Two point charges sit in air, a distance $r$ apart and both at height $d$ above a flat oxide of permittivity 3.9. Classical electrostatics gives their interaction energy $W$, drawn here as an effective permittivity $q_1q_2/(Wr)$. The blue solid curve is this pair; the orange one is the same pair buried at depth $d$ in the oxide.

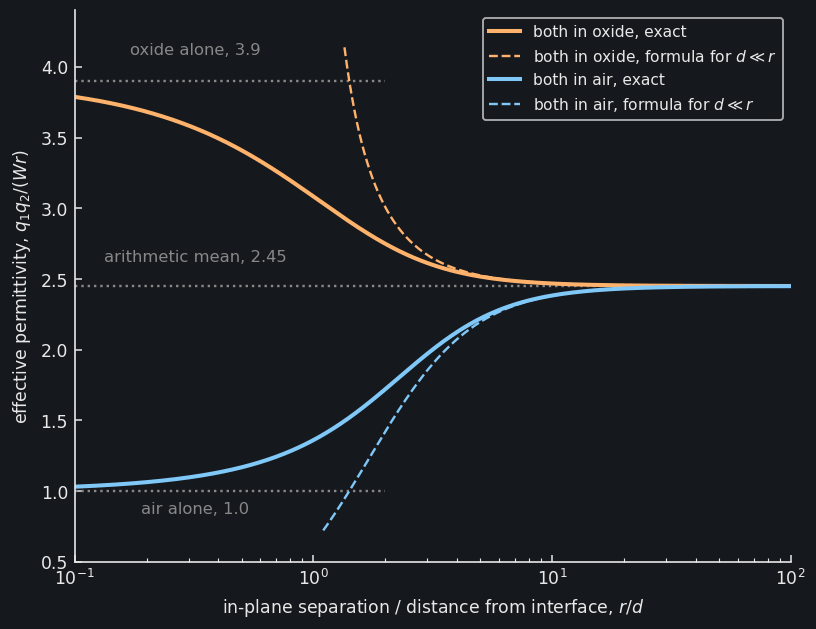

Find where the blue solid curve reaches 2.3, about 6% below the arithmetic mean. Now replace the oxide with a dielectric of permittivity 20, keeping the charges in air. At what $r/d$ does the effective permittivity come within the same 6% of its new mean, 10.5?

- **A.** about 2.5
- **B.** about 6.4
- **C.** about 17
- **D.** about 42

**Answer: C.**

At your reading the blue dashes have nearly joined the solid curve, so the leading correction suffices. For charges in medium 1 facing medium 2, the energy differs from its mean-permittivity value by the fraction

$$\frac{\Delta W}{W}\approx\frac{\varepsilon_2-\varepsilon_1}{\varepsilon_1}\,\frac{d^2}{r^2}.$$

The prefactor rises from 2.9 to 19. Equal error therefore needs $r/d$ larger by $\sqrt{19/2.9}\approx2.56$, which takes your reading to 16 or 17; the full image expression gives 17.

**Why the others fail**

- **A** divides by 2.56, as if a stronger image brought the mean sooner. In air the image opposes the direct interaction. The closer the two come to cancelling, the more a small mismatch in their distances matters.
- **B** assumes that $r/d$ alone sets the error. At 6.4 the new effective permittivity is only about 7.3, some 30% short of its mean.
- **D** scales by $19/2.9$ without the square root, which would suit an error falling as $d/r$. The error falls as $d^2/r^2$, so at 42 it is already near 1%.